Second-order index error of a finite-difference mode solver: a two-mode model

Aim and conventions

I want the shift that a three-point grid gives to the effective index of a graded guide, and the smallest model in which I can write that shift in closed form. The setting is an annealed proton-exchanged lithium niobate guide at a vacuum wavelength λ0 = 1310 nm. I represent it by a model profile with assumed index parameters, so the numbers below belong to the model.

The scalar mode φ(x) is real and obeys

φ'' + k0² n²(x) φ = μ φ,  μ = k0² n_eff²,  k0 = 2π/λ0.

A prime means d/dx. The solver replaces φ'' by

D_h φ(x) = [φ(x+h) − 2φ(x) + φ(x−h)]/h²

and returns an eigenvalue μ_h = k0² n_h². I call n_h − n_eff the index error.

General statement

I take a periodic cell of length P with h = P/N, a twice continuously differentiable n²(x), a non-degenerate mode, and a grid mode φ_h that converges to φ as h → 0. Then φ has four continuous derivatives, and Taylor expansion gives

D_h φ = φ'' + (h²/12) φ'''' + o(h²).

Let A_h = D_h + k0² n² be the grid matrix. Acting on the samples of the true mode, it gives

A_h φ = μ φ + (h²/12) φ'''' + o(h²).

I multiply by φ_h and sum over the grid. A_h is symmetric, so the left side equals μ_h Σ φ_h φ. Hence

μ_h − μ = (h²/12) Σ φ_h φ'''' / Σ φ_h φ + o(h²).

As h → 0 the ratio of sums becomes ∫φ φ'''' dx / ∫φ² dx. Two integrations by parts turn the numerator into ∫φ''² dx, because the boundary terms cancel over a period. Since μ_h − μ = k0² (n_h − n_eff)(n_h + n_eff), the leading index error is

n_h − n_eff ≈ h² ∫φ''² dx / [24 k0² n_eff ∫φ² dx].  (G)

It is positive: the grid raises the effective index.

The two-mode model

I take the profile

n²(x) = n_b² + M cos(Kx),  K = 2π/P,

with its maximum at x = 0, and I keep two even basis functions, 1 and cos(Kx). The depth is set to M = 2K²/k0², which makes the algebra short.

On a grid with N ≥ 4 points, the normalised samples are

e0 = 1/√N,  e1 = √(2/N) cos(Kx_j).

The three-point operator leaves each of them in place:

D_h e0 = 0,  D_h e1 = −K² r e1,  r = 4 sin²(t/2)/t²,  t = Kh.

The profile term cos(Kx) has the grid matrix element 1/√2 between e0 and e1. Its diagonal elements vanish, because the sums of cos(Kx_j) and cos³(Kx_j) are zero for N ≥ 4. Writing μ_h = k0² n_b² + K² q, I get the reduced matrix

[ 0   √2 ]
[ √2  −r ]

Its characteristic equation is q² + r q − 2 = 0, and the guided mode is the upper root:

q(r) = [−r + √(r² + 8)]/2,  n_h = √(n_b² + K² q(r)/k0²).

This is the index of the two-mode model at every allowed step. The continuum limit is r = 1, where q = 1 and

n_eff = √(n_b² + K²/k0²),  φ = 1 + cos(Kx).

I can check this mode by substitution. In units of K², the derivative and profile terms give

−cos(Kx) + 2 cos(Kx)[1 + cos(Kx)] = 1 + cos(Kx) + cos(2Kx).

The last term lies outside the two-function space and is projected away, which leaves 1·φ.

Comparison with the general statement

The derivation of (G) carries over to the model. Projecting A_h onto the two functions keeps it symmetric, and both D_h and the even derivatives map the two-function space into itself. For φ = 1 + cos(Kx),

∫φ''² dx = K⁴ P/2,  ∫φ² dx = 3P/2,

so (G) predicts

n_h − n_eff ≈ h² K⁴ / (72 k0² n_eff).  (P)

Now the closed form, without using (G). The small-step series is r = 1 − t²/12 + t⁴/360 − …, and inserting it in q(r) gives

q = 1 + (t²/36)(1 − 2t²/135) + …

The t² term changes n_h² by K² t²/(36 k0²). Dividing by 2 n_eff and using t = Kh returns (P), with the same factor and sign.

The next term tells me how (P) departs from the closed form:

(n_h − n_eff)/(P) = 1 − t² [2/135 + K²/(144 k0² n_eff²)] + O(t⁴).

The sign of the error holds beyond leading order. For t > 0, sin(t/2) < t/2, so r < 1. The slope dq/dr = [−1 + r/√(r² + 8)]/2 is negative, so q > 1. The model's index is therefore raised at every allowed step.

Numbers

I assume n_b = 2.2 and a cell length P = 10000 nm. The chosen depth is then M = 0.0343, the peak index is 2.2078, and the two-mode effective index is 2.20390.

h (nm)    closed form    formula (P)    ratio
1000    4.244 × 10⁻⁵    4.270 × 10⁻⁵    0.99407
500    1.066 × 10⁻⁵    1.067 × 10⁻⁵    0.99853
250    2.667 × 10⁻⁶    2.668 × 10⁻⁶    0.99963

In all three rows (P) lies slightly above the closed form, as the negative t² correction requires. The ratio moves towards 1 as the step shrinks.

The step h is varied up to P/4, the largest allowed value, with λ0 = 1310 nm, n_b = 2.2 and P = 10000 nm held fixed; the plot shows the ratio of the closed form to (P), drawn as a continuous curve through the allowed steps h = P/N, and its series through the t² term. Both curves fall away from 1 as the step grows, and at the coarse end the closed form drops below the series, reaching 0.961 at h = P/4.

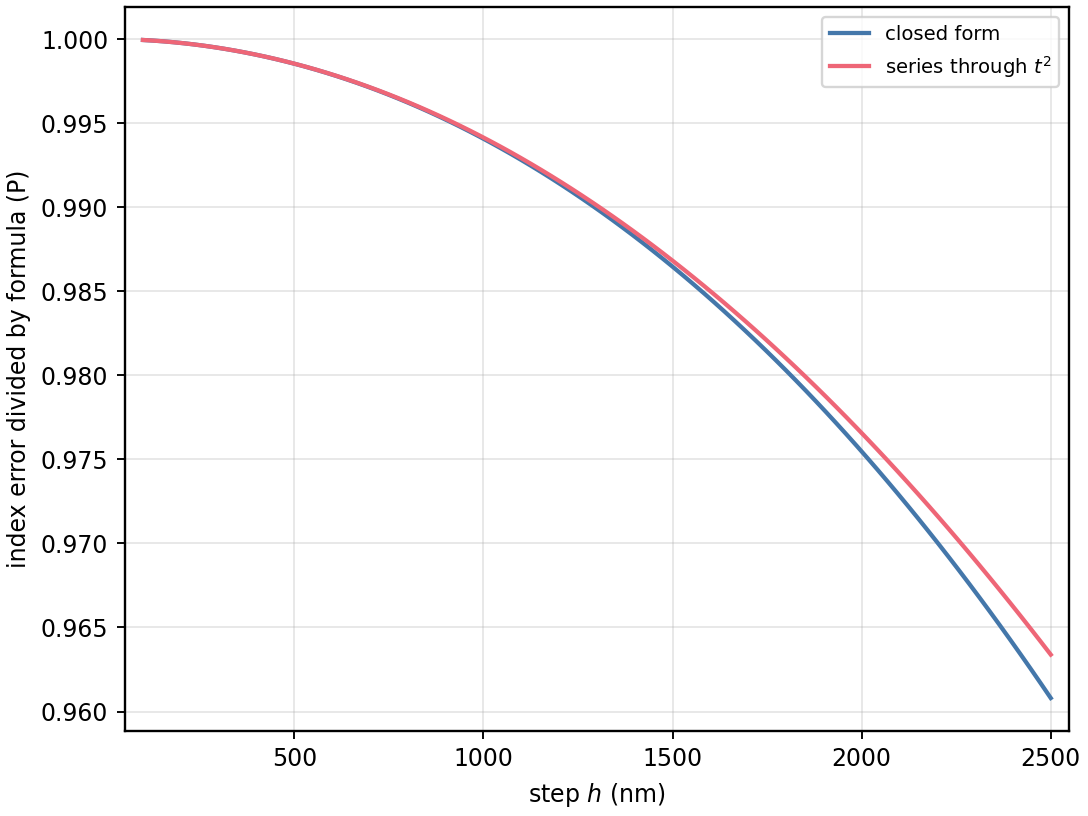

I can also turn (P) around to choose a grid. For an index tolerance of 10⁻⁶,

h = √(72 k0² n_eff × tolerance)/K² = 153 nm.

Rounding the number of points per cell up to a whole number gives N = 66. The closed form confirms that this N meets the tolerance and that one point fewer does not.

A check on an unreduced grid

The two-mode model tests (G) after projection, so I also want one case with every grid point kept. In a dimensionless coordinate X, I take

φ'' + (C − X²) φ = μ φ,

where C is a constant. The mode φ = exp(−X²/2) has μ = C − 1 and φ'' = (X² − 1)φ. It decays at both ends, so the boundary terms vanish here too. Then ∫φ''² dX / ∫φ² dX = 3/4, and the general derivation predicts

(μ_h − μ)/h² → 1/16 = 0.06250.

With step 1/5 from X = −6 to X = 6, and the field set to zero beyond the last points, diagonalising the full matrix gives (μ_h − μ)/h² = 0.06266. The factor 1/12 in the eigenvalue shift, and with it the 1/24 in (G), is thus confirmed without a reduced basis.